**Premises.** A three-terminal MOS structure has a uniformly doped p-type body, a charge-sheet inversion layer and a depletion charge $Q_B=-\gamma C_{ox}\sqrt{\psi_s}$ per area. Here $\gamma=\sqrt{2q\varepsilon_sN_A}/C_{ox}$, $C_{ox}=\varepsilon_{ox}/t_{ox}$, and $\psi_s$ is measured from the neutral bulk. The flat-band voltage $V_{FB}$ is fixed, and the channel–bulk voltage is adjusted to set $\psi_s$.

**Where the secant comes from.** Charge balance gives
$$|Q_I|/C_{ox}=V_{GB}-V_{FB}-\psi_s-\gamma\sqrt{\psi_s}.$$
Let $\psi_P$ be the value of $\psi_s$ at which $Q_I=0$, so $V_{GB}-V_{FB}=\psi_P+\gamma\sqrt{\psi_P}$. Subtraction and $\psi_P-\psi_s=(\sqrt{\psi_P}-\sqrt{\psi_s})(\sqrt{\psi_P}+\sqrt{\psi_s})$ give
$$|Q_I|=C_{ox}(\psi_P-\psi_s)\left[1+\frac{\gamma}{\sqrt{\psi_P}+\sqrt{\psi_s}}\right].$$

**Why the tangent lies below.** The tangent at $\psi_P$ is $nC_{ox}(\psi_P-\psi_s)$ with $n=1+\gamma/(2\sqrt{\psi_P})$. Since $-\gamma\sqrt{\psi_s}$ is convex, the tangent underestimates $|Q_I|$. With $r=\sqrt{\psi_s/\psi_P}<1$ and $d=\psi_P-\psi_s$, the shortfall divided by the secant-form charge is
$$\delta=\frac{(n-1)(1-r)}{2n-1+r}\approx\delta_1=\frac{(n-1)\,d}{4n\psi_P},$$
where $\delta_1$ is the leading order in $d$. The ratio $\delta/\delta_1=4n/[(1+r)(2n-1+r)]$ exceeds 1 and grows as $r$ falls.

**Question.** A model structure on 4H-SiC has assumed values $\gamma=$ 2.6 V$^{1/2}$, $\psi_P=$ 8 V and $\psi_s=$ 7 V. How does $\delta$ respond to each change below, taken separately?

- A: $\psi_s$ is lowered to 6 V at fixed $V_{GB}$.
- B: $t_{ox}$ is doubled, with $V_{GB}$ readjusted to keep $\psi_P$; $\psi_s$ is kept.
- C: $V_{GB}$ is raised until $\psi_P=$ 16 V; $d$ is kept.
- D: $t_{ox}$ is multiplied by 1.1 at fixed $V_{GB}$ and $\psi_s$.

**Reasoning first.**

- A: $d$ doubles, so $\delta_1$ doubles. Because $r$ falls, $\delta$ more than doubles.
- B: $\gamma$ and $n-1$ double. The numerator of $\delta$ doubles, while its denominator $2(n-1)+1+r$ grows by less than a factor 2. The error rises by a factor between 1 and 2.
- C: Write $\delta_1=\gamma d/[4\psi_P(2\sqrt{\psi_P}+\gamma)]$. Doubling $\psi_P$ multiplies the bracket $(2\sqrt{\psi_P}+\gamma)$ by between 1 and $\sqrt2$, so $\delta_1$ falls to between $1/(2\sqrt2)$ and $1/2$ of its value.
- D: $\gamma$ rises as in B, but now $\psi_P$ moves. Differentiating $\psi_P+\gamma\sqrt{\psi_P}=\text{const}$ gives $\Delta\psi_P\approx-\sqrt{\psi_P}\,\Delta\gamma/n=$ −0.504 V, which is also the change in $d$. The prefactor $(n-1)/(4n\psi_P)$ rises by the relative amount
$$\frac1n\left(\frac{\Delta\gamma}{\gamma}-\frac{\Delta\psi_P}{2\psi_P}\right)-\frac{\Delta\psi_P}{\psi_P}=0.153.$$
The loss of $d$ wins: the predicted factor is 0.572, a decrease.

**Calculation.** The full $\delta$ gives:

| Case | $\psi_P$ (V) | $\psi_s$ (V) | $\delta$ (%) | Factor |
|---|---|---|---|---|
| Start | 8 | 7 | 1.04 | 1 |
| A | 8 | 6 | 2.21 | 2.13 |
| B | 8 | 7 | 1.57 | 1.51 |
| C | 16 | 15.0 | 0.394 | 0.379 |
| D | 7.51 | 7 | 0.604 | 0.581 |

**What must be held fixed.** B and D both thicken the oxide, yet $\delta$ moves in opposite directions. The shortfall of the tangent is
$$|Q_I|-nC_{ox}d=\gamma C_{ox}\frac{(\sqrt{\psi_P}-\sqrt{\psi_s})^2}{2\sqrt{\psi_P}},$$
and $\gamma C_{ox}=\sqrt{2q\varepsilon_sN_A}$ does not depend on $t_{ox}$. At fixed $\psi_P$ the thicker oxide therefore leaves the shortfall unchanged but reduces $|Q_I|=C_{ox}d+\gamma C_{ox}(\sqrt{\psi_P}-\sqrt{\psi_s})$, so $\delta$ rises. At fixed $V_{GB}$ it also lowers $\psi_P$, which shortens $d$ and reduces the shortfall; in D this outweighs the effect seen in B.

From a common starting point, $\delta$ climbs slowly with oxide thickness at fixed $\psi_P$ but falls steeply towards zero at fixed $V_{GB}$. The curves show the full $\delta$ against $t_{ox}$ relative to its starting value, with $\psi_s=$ 7 V held fixed in both; the starting structure has $\gamma=$ 2.6 V$^{1/2}$ and $\psi_P=$ 8 V.

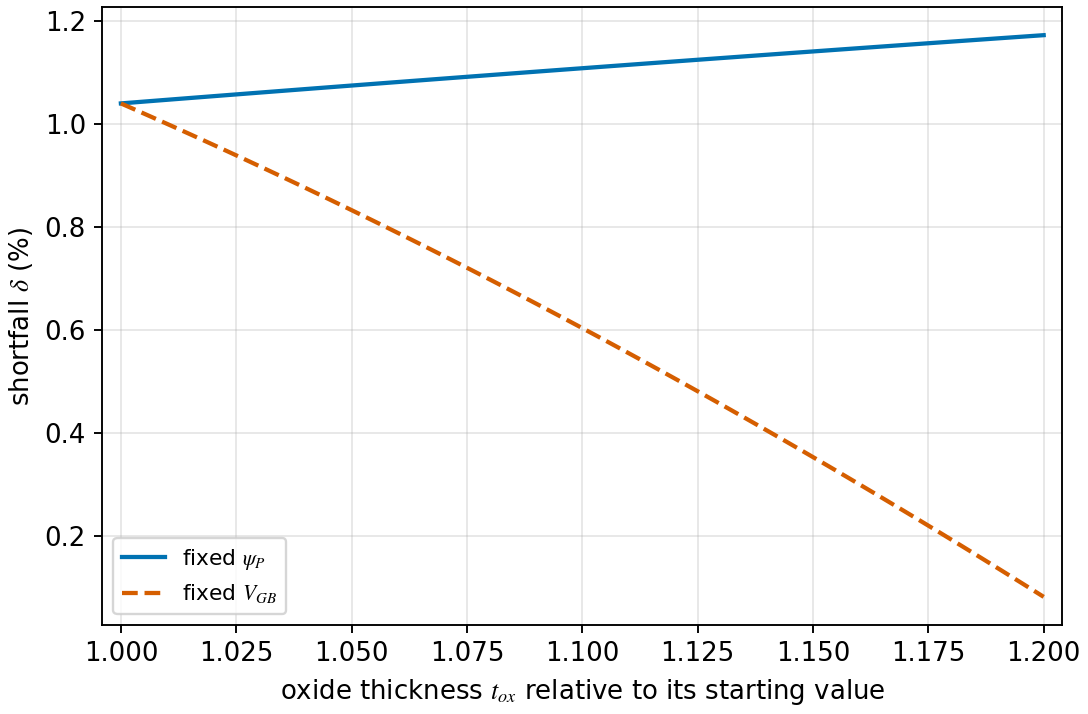

